\section*{Mean exchange time of a finite wafer: surface and bulk terms add}

\subsection*{Model and notation}

A wafer fills the region $-l\le x\le l$, so $l$ is \emph{half} its thickness. A dissolved species of concentration $c(x,t)$ passes between the wafer and the ambient. We use three premises.
\begin{enumerate}
\item Transport is one-dimensional and follows Fick's law with a constant diffusivity $D>0$. The bulk has no sources, traps or precipitates.
\item The outward flux density at each face is $k(c-c_{\mathrm{eq}})$, with $c$ taken just inside the face. The exchange velocity $k>0$ and the concentration $c_{\mathrm{eq}}$ in equilibrium with the ambient are constant and the same at both faces.
\item At $t=0$ the concentration has the uniform value $c_0\ne c_{\mathrm{eq}}$.
\end{enumerate}
Problem 5 relaxes the uniform start, and Problem 6 the equality of the two velocities.

The normalised excess $u=(c-c_{\mathrm{eq}})/(c_0-c_{\mathrm{eq}})$ obeys the same equations for loss ($c_0>c_{\mathrm{eq}}$) and for uptake ($c_0<c_{\mathrm{eq}}$). It is even in $x$, so we work on $0\le x\le l$. With subscripts $x$ and $t$ for partial derivatives,
\begin{equation}\label{eq:pde}
u_t=Du_{xx},\qquad u(x,0)=1,
\end{equation}
\begin{equation}\label{eq:bc}
u_x(0,t)=0,\qquad -Du_x(l,t)=k\,u(l,t).
\end{equation}
The \emph{unfinished fraction} $f$ is the share of the total exchange that has yet to take place. It and the \emph{mean exchange time} $\tau$ are defined by
\begin{equation}\label{eq:def}
f(t)=\frac1l\int_0^l u(x,t)\,dx,\qquad \tau=\int_0^\infty f(t)\,dt .
\end{equation}
The Biot number is formed with the half thickness: $\mathrm{Bi}=kl/D$.

\subsection*{Problem 1. Why $\tau$ is a mean time}

(a) Express $df/dt$ through the excess at the face. (b) Show that the integral defining $\tau$ converges. (c) Show that $\tau$ is the mean of the times at which the net exchange takes place.

\paragraph{Solution.}
(a) Integrate \eqref{eq:pde} over $0\le x\le l$ and insert \eqref{eq:bc}:
\begin{equation}\label{eq:balance}
\frac{df}{dt}=\frac Dl\,u_x(l,t)=-\frac kl\,u(l,t).
\end{equation}
For $D>0$ and $k>0$ the maximum principle of the diffusion equation keeps $u$ between 0 and 1. Hence $f$ is nonnegative and falls monotonically from $f(0)=1$.

(b) Let $E(t)=\int_0^l u^2\,dx$. Integration by parts with \eqref{eq:bc} gives
\begin{equation}
\frac{dE}{dt}=-2Q,\qquad Q=k\,u(l,t)^2+D\int_0^l u_x^2\,dx .
\end{equation}
Write $u(x,t)=u(l,t)-\int_x^l u_x\,dx'$. The Cauchy--Schwarz inequality, applied to the boundary term and the integral together, yields
\begin{equation}
u(x,t)^2\le\left(\frac1k+\frac{l-x}{D}\right)Q .
\end{equation}
Integrating over $x$ we obtain
\begin{equation}\label{eq:tc}
E\le\tau_c\,Q,\qquad \tau_c=\frac lk+\frac{l^2}{2D}.
\end{equation}
Therefore $dE/dt\le-2E/\tau_c$, and with $E(0)=l$ it follows that $E\le l\,e^{-2t/\tau_c}$. A second use of the same inequality gives $f^2\le E/l$, so
\begin{equation}\label{eq:bound}
0\le f(t)\le e^{-t/\tau_c},
\end{equation}
and $\tau$ is finite.

(c) The share of the exchange completed between $t$ and $t+dt$ is $p\,dt$, where $p=-df/dt$. This density is nonnegative and integrates to 1. In an integration by parts the boundary terms vanish by \eqref{eq:bound}, which leaves
\begin{equation}\label{eq:moments}
\int_0^\infty t\,p\,dt=\int_0^\infty f\,dt=\tau,\qquad
\int_0^\infty t^2p\,dt=2\int_0^\infty t\,f\,dt .
\end{equation}
The first relation identifies $\tau$ as the mean of $p$.

\subsection*{Problem 2. One obstacle at a time}

Find $\tau$ for two idealised wafers: (a) one whose profile stays flat, which represents $D\to\infty$; (b) one whose faces are held at $c_{\mathrm{eq}}$, which represents $k\to\infty$.

\paragraph{Solution.}
(a) A flat profile has $u(l,t)=f(t)$. Equation \eqref{eq:balance} then gives $f=e^{-kt/l}$, whose integral is the \emph{surface time}
\begin{equation}\label{eq:ts}
\tau_s=\frac lk .
\end{equation}

(b) The condition at the face becomes $u(l,t)=0$. The modes that satisfy it and are even in $x$ are $\cos[(2n-1)\pi x/(2l)]$ with $n=1,2,\dots$ Expanding the uniform start in them and averaging over $x$ gives
\begin{equation}
f(t)=\sum_{n=1}^\infty\frac{8}{\pi^2(2n-1)^2}\exp\left[-\frac{(2n-1)^2\pi^2Dt}{4l^2}\right].
\end{equation}
All terms are positive, so we may integrate them one by one. With $\sum_n(2n-1)^{-4}=\pi^4/96$ the result is the \emph{bulk time}
\begin{equation}\label{eq:tb}
\tau_b=\frac{32\,l^2}{\pi^4D}\sum_{n=1}^\infty\frac1{(2n-1)^4}=\frac{l^2}{3D}.
\end{equation}

\subsection*{Problem 3. Both obstacles together}

Keep $k$ and $D$ finite and define $w(x)=\int_0^\infty u(x,t)\,dt$. (a) Find $w$ and from it $\tau$. (b) Write the result as a sum of two resistances and find the Biot number at which they are equal.

\paragraph{Solution.}
(a) By Problem 1, $u$ decays exponentially in the mean square, so $w$ exists. The time integral of $u_t$ is the final value minus the initial value, $0-1$. Integrating \eqref{eq:pde} and \eqref{eq:bc} over all time thus gives an ordinary boundary value problem,
\begin{equation}\label{eq:wode}
Dw''=-1,\qquad w'(0)=0,\qquad -Dw'(l)=k\,w(l).
\end{equation}
One integration yields $-Dw'(x)=x$. This is conservation of matter: the whole excess initially between the midplane and $x$ has to cross the plane at $x$, whatever the value of $k$. At the face it fixes $w(l)=l/k$. A second integration, inward from the face, gives
\begin{equation}\label{eq:w}
w(x)=\frac lk+\frac{l^2-x^2}{2D}.
\end{equation}
The velocity $k$ sets the constant and $D$ sets the parabola. Since $u\ge0$, the order of the two integrations in \eqref{eq:def} may be exchanged, so $\tau$ is the average of $w$ over the half thickness. The average of $l^2-x^2$ is $2l^2/3$, and we arrive at
\begin{equation}\label{eq:main}
\boxed{\;\tau=\frac lk+\frac{l^2}{3D}=\tau_s+\tau_b\;}
\end{equation}
No step restricted the ratio of $k$ to $D/l$. Under the three premises the two times of Problem 2 add for every Biot number.

(b) Per unit area, the amount that leaves through one face is $l(c_0-c_{\mathrm{eq}})$. The difference between the mean concentration and $c_{\mathrm{eq}}$ drives this loss, and its time integral is $\tau(c_0-c_{\mathrm{eq}})$. We define the resistance as the integrated driving difference divided by the amount transferred:
\begin{equation}\label{eq:res}
\frac\tau l=\frac1k+\frac{l}{3D}.
\end{equation}
The first term comes from the step between the face and equilibrium, because $\int_0^\infty u(l,t)\,dt=l/k$. The second comes from the step between the wafer average and the face, because $\int_0^\infty[f-u(l,t)]\,dt=l^2/(3D)$. The shares of the two terms are
\begin{equation}\label{eq:shares}
\frac{\tau_s}{\tau}=\frac{3}{3+\mathrm{Bi}},\qquad
\frac{\tau_b}{\tau}=\frac{\mathrm{Bi}}{3+\mathrm{Bi}},
\end{equation}
so they are equal at $\mathrm{Bi}=3$. By \eqref{eq:res}, $\tau/l$ is a linear function of $l$ with intercept $1/k$ and slope $1/(3D)$. Mean times at two thicknesses with the same $k$ and $D$ therefore determine both parameters.

\subsection*{Problem 4. The mean time and the slowest mode}

(a) Expand $f$ in decaying modes and turn \eqref{eq:main} into a sum rule. (b) Bound the error of a truncated expansion. (c) Decide whether the decay time of the slowest mode also equals $l/k$ plus a term independent of $k$.

\paragraph{Solution.}
(a) The function $\cos(\beta x/l)\,e^{-\beta^2Dt/l^2}$ solves the diffusion equation and is flat at the midplane. It meets the condition at the face if
\begin{equation}\label{eq:roots}
\beta\tan\beta=\mathrm{Bi}.
\end{equation}
There is one root $\beta_n$ in each interval $(n-1)\pi<\beta<(n-\tfrac12)\pi$. By the Sturm--Liouville theorem these cosines are orthogonal and complete on $0\le x\le l$. The coefficient of the $n$th cosine in the uniform start is $2\sin\beta_n/(\beta_n+\sin\beta_n\cos\beta_n)$, and its spatial average is $\sin\beta_n/\beta_n$. We multiply the two and eliminate the trigonometric functions with \eqref{eq:roots}:
\begin{equation}\label{eq:modes}
f(t)=\sum_{n=1}^\infty A_ne^{-t/\tau_n},\qquad
A_n=\frac{2\,\mathrm{Bi}^2}{\beta_n^2(\beta_n^2+\mathrm{Bi}^2+\mathrm{Bi})},\qquad
\tau_n=\frac{l^2}{D\beta_n^2}.
\end{equation}
The weights are positive and sum to $f(0)=1$. Integration over time gives $\tau=\sum_nA_n\tau_n$, and comparison with \eqref{eq:main} gives the sum rule
\begin{equation}\label{eq:sumrule}
\sum_{n=1}^\infty\frac{A_n}{\beta_n^2}=\frac1{\mathrm{Bi}}+\frac13 .
\end{equation}

(b) Keep $N$ modes and let $R_N=1-\sum_{n\le N}A_n$ be the weight left out. The times $\tau_n$ decrease with $n$, so
\begin{equation}\label{eq:tail}
0<f(t)-\sum_{n\le N}A_ne^{-t/\tau_n}\le R_N\,e^{-t/\tau_{N+1}} .
\end{equation}
Integrating this shows that the truncated sum for $\tau$ falls short by at most $R_N\tau_{N+1}$.

(c) Equation \eqref{eq:roots} gives $l/k=(l^2/D)\cot\beta_1/\beta_1$, and hence
\begin{equation}
\tau_1-\frac lk=\frac{l^2}{D}\left(\frac1{\beta_1^2}-\frac{\cot\beta_1}{\beta_1}\right).
\end{equation}
As $\mathrm{Bi}\to0$ we have $\beta_1\to0$, and the bracket tends to $1/3$. As $\mathrm{Bi}\to\infty$ we have $\beta_1\to\pi/2$, and it tends to $4/\pi^2$. The difference $\tau_1-l/k$ thus depends on $k$, and the slowest decay time lacks the additivity of the mean time. The ratio $\tau_1/\tau$ tends to 1 in the first limit and to $12/\pi^2$ in the second.

\subsection*{Problem 5. The spread of times and a nonuniform start}

(a) Show that $w$ satisfies
\begin{equation}\label{eq:recip}
\frac1l\int_0^l w(x)\,u(x,t)\,dx=\int_t^\infty f(t')\,dt' .
\end{equation}
(b) Find the variance $\sigma^2$ of the density $p$, and bracket $\tau_1$ without solving \eqref{eq:roots}. (c) Find the mean time for an even, nonnegative, square-integrable initial profile $u_0(x)$ whose average is 1.

\paragraph{Solution.}
(a) Use the diffusion equation and integrate by parts twice:
\begin{equation}
\frac{d}{dt}\int_0^l wu\,dx=D\bigl[wu_x-uw'\bigr]_0^l+D\int_0^l uw''\,dx=-l\,f .
\end{equation}
The bracket vanishes at both ends because $u$ and $w$ obey the same boundary conditions, and the last step uses $Dw''=-1$. Integration from $t$ to infinity gives \eqref{eq:recip}.

(b) Integrate \eqref{eq:recip} over all $t$. On the left $u$ turns into $w$, and on the right we get $\int_0^\infty tf\,dt$. The deviation $w-\tau=(l^2-3x^2)/(6D)$ has average zero and mean square $l^4/(45D^2)=\tau_b^2/5$. Thus
\begin{equation}\label{eq:second}
\int_0^\infty t\,f\,dt=\frac1l\int_0^l w^2\,dx=\tau^2+\frac{\tau_b^2}{5},
\end{equation}
and \eqref{eq:moments} gives
\begin{equation}\label{eq:var}
\sigma^2=\tau^2+\frac25\,\tau_b^2 .
\end{equation}
A single exponential of mean $\tau$ has variance $\tau^2$, so at finite $D$ the exchange times are more widely spread than for that exponential.

In terms of modes, the left side of \eqref{eq:second} is $\sum_nA_n\tau_n^2$, which is at most $\tau_1\tau$. This bounds $\tau_1$ from below. From above, \eqref{eq:bound} requires $A_1e^{-t/\tau_1}\le e^{-t/\tau_c}$ at all times, which forces $\tau_1\le\tau_c$. Together,
\begin{equation}\label{eq:bracket}
\tau+\frac{\tau_b^2}{5\tau}\le\tau_1\le\tau_c .
\end{equation}

(c) The proof of \eqref{eq:recip} used the decay of $u$ but not its initial shape, and the decay estimate of Problem 1 holds for any finite $E(0)$. We keep $w$ from \eqref{eq:w} and set $t=0$:
\begin{equation}
\tau[u_0]=\frac lk+\frac1{2Dl}\int_0^l(l^2-x^2)\,u_0(x)\,dx .
\end{equation}
The surface term is unchanged and the bulk term is still independent of $k$, but its coefficient depends on the profile. For $u_0=\tfrac32(1-x^2/l^2)$ the bulk term is $2l^2/(5D)$. The coefficient $1/3$ in \eqref{eq:main} therefore rests on the third premise.

\subsection*{Problem 6. Unequal faces}

Return to the uniform start, but give the faces at $x=\pm l$ constant velocities $k_\pm\ge0$ with $k_++k_->0$. Define $f$ as the average of $u$ over the whole thickness and find $\tau$.

\paragraph{Solution.}
The argument of Problem 1, started from a face with nonzero velocity and extended over the whole thickness, again gives exponential decay. The equation $Dw''=-1$ still holds, and we write its general solution as
\begin{equation}
w=\frac{l^2-x^2}{2D}+a+bx .
\end{equation}
The boundary conditions $\mp Dw'(\pm l)=k_\pm w(\pm l)$ become
\begin{equation}
l-Db=k_+(a+bl),\qquad l+Db=k_-(a-bl).
\end{equation}
With $K=k_++k_-$ and $\Delta=k_+-k_-$, their difference and their sum give
\begin{equation}
b=-\frac{a\,\Delta}{2D+Kl},\qquad a=\frac{l\,(2D+Kl)}{DK+2lk_+k_-}.
\end{equation}
The term $bx$ averages to zero, so $\tau=a+l^2/(3D)$. Separating $2l/K$ from $a$ and using $K^2-4k_+k_-=\Delta^2$, we find
\begin{equation}\label{eq:unequal}
\tau=\frac{2l}{K}+\frac{l^2}{3D}+\frac{l^2\Delta^2}{K\,(DK+2lk_+k_-)} .
\end{equation}
For equal faces the last term vanishes and \eqref{eq:main} returns. For two different nonzero velocities it is positive and contains the velocities and $D$ together, so inserting the average velocity $K/2$ into \eqref{eq:main} underestimates $\tau$. For one sealed face, $k_-=0$ and $k_+=k$, it equals $l^2/D$, and
\begin{equation}\label{eq:sealed}
\tau_{\mathrm{sealed}}=\frac{2l}{k}+\frac{(2l)^2}{3D}=2\tau_s+4\tau_b .
\end{equation}
This is \eqref{eq:main} with $2l$ in place of $l$: the sealed face carries no flux and takes the role of the midplane.

\subsection*{Problem 7. Oxygen loss from a silicon wafer}

A silicon wafer of thickness $2l=725\,\mu\mathrm{m}$ loses oxygen through both faces at $1200\,^\circ\mathrm{C}$. Describe it by the three premises, with the assumed values $D=0.03\,\mu\mathrm{m}^2/\mathrm{s}$ and $k=1\,\mathrm{nm/s}$ at this temperature. Assume also $c_{\mathrm{eq}}=0$, so that $f$ is the share of the oxygen still in the wafer. The results belong to this model wafer and are not measured properties of silicon.

(a) Find the Biot number, the mean time and its two parts. (b) Check the mean time against the first four modes. (c) Find the loss after $t_a=1$ day, and the time at which $f$ reaches $f_e=0.1$. (d) Find how the mean time changes when $k$ is varied and when one face is sealed.

\paragraph{Solution.}
(a) The half thickness is $l=362.5\,\mu\mathrm{m}$, which gives $\mathrm{Bi}=12.1$. From \eqref{eq:main},
\begin{equation}
\tau=\tau_s+\tau_b=4.20\ \text{days}+16.90\ \text{days}=21.09\ \text{days}.
\end{equation}
The bulk term is the larger one, and by \eqref{eq:shares} it makes up $80.1\,\%$ of the total. The standard deviation of the exchange times, from \eqref{eq:var}, is $\sigma=23.6$ days. None of these values depends on the initial oxygen concentration, which dropped out with the definition of $u$.

(b) Solving \eqref{eq:roots} and inserting the roots into \eqref{eq:modes} gives the following modes.
\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $\beta_n$ & $A_n$ & $\tau_n$ (days) & $A_n\tau_n$ (days)\\
\hline
1 & $1.4513$ & $0.8655$ & $24.071$ & $20.8327$\\
2 & $4.3657$ & $0.0865$ & $2.660$ & $0.2301$\\
3 & $7.3099$ & $0.0258$ & $0.949$ & $0.0245$\\
4 & $10.2902$ & $0.0104$ & $0.479$ & $0.0050$\\
\hline
\end{tabular}
\end{center}
The last column sums to $21.0923$ days, against $\tau=21.0946$ days. The shortfall of $0.0023$ days lies within the bound $R_4\tau_5=0.0034$ days from Problem 4. The slowest decay time exceeds $\tau$ and lies between the limits $23.80$ and $29.54$ days set by \eqref{eq:bracket}.

(c) At $t_a$ the four modes give a loss $1-f=10.0\,\%$. By \eqref{eq:tail}, truncation makes this too high by at most $0.036$ percentage points. The single exponential $e^{-t/\tau}$ would give the smaller loss of $4.6\,\%$, although it has the same time integral as $f$.

For the late stage we keep the first mode and solve $A_1e^{-t_e/\tau_1}=f_e$:
\begin{equation}
t_e=\tau_1\ln\frac{A_1}{f_e}=51.9\ \text{days}.
\end{equation}
At this time the bound \eqref{eq:tail} with $N=1$ puts all higher modes together below a millionth of $f_e$.

(d) We keep $D$ and $l$ fixed and add three further assumed velocities. The bulk time is $16.90$ days in every row.
\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ (nm/s) & $\mathrm{Bi}$ & $\tau_s$ (days) & $\tau$ (days) & $\tau_1/\tau$\\
\hline
$0.01$ & $0.121$ & $419.56$ & $436.46$ & $1.0003$\\
$0.1$ & $1.21$ & $41.96$ & $58.85$ & $1.0176$\\
$1$ & $12.1$ & $4.20$ & $21.09$ & $1.1411$\\
$10$ & $121$ & $0.42$ & $17.32$ & $1.2061$\\
\hline
\end{tabular}
\end{center}
The two resistances are equal at $k=3D/l=0.248\,\mathrm{nm/s}$. Below this velocity the surface contributes most of the mean time, and above it the bulk does.

The mean time follows the falling surface time $\tau_s$ at small $k$, bends where $\tau_s$ crosses $\tau_b$ at $\mathrm{Bi}=3$, and levels off towards the bulk time at large $k$. The plot shows these times against $k$ on logarithmic axes, with $l=362.5\,\mu\mathrm{m}$ and $D=0.03\,\mu\mathrm{m}^2/\mathrm{s}$ held fixed. The slowest decay time $\tau_1$, also drawn, nearly coincides with $\tau$ where the surface dominates and lies above it by a factor approaching $12/\pi^2$ where the bulk does.

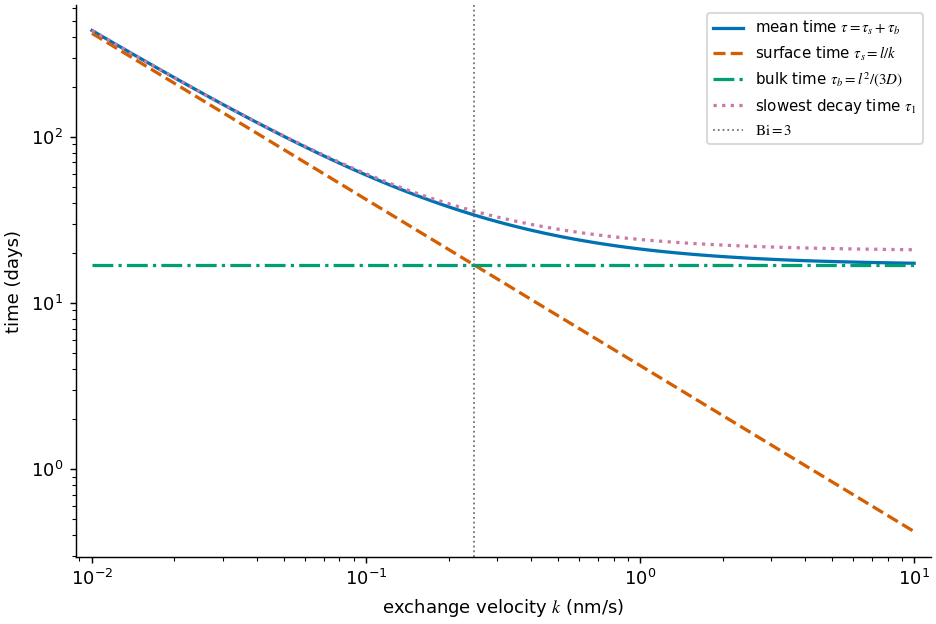

At $k=1\,\mathrm{nm/s}$, sealing one face raises the mean time to $76.0$ days by \eqref{eq:sealed}, a factor of $3.60$. With both faces open, raising $k$ can remove at most the surface share of $19.9\,\%$: the mean time for oxygen loss from the model wafer then falls from $21.1$ days towards the bulk limit $l^2/(3D)=16.9$ days.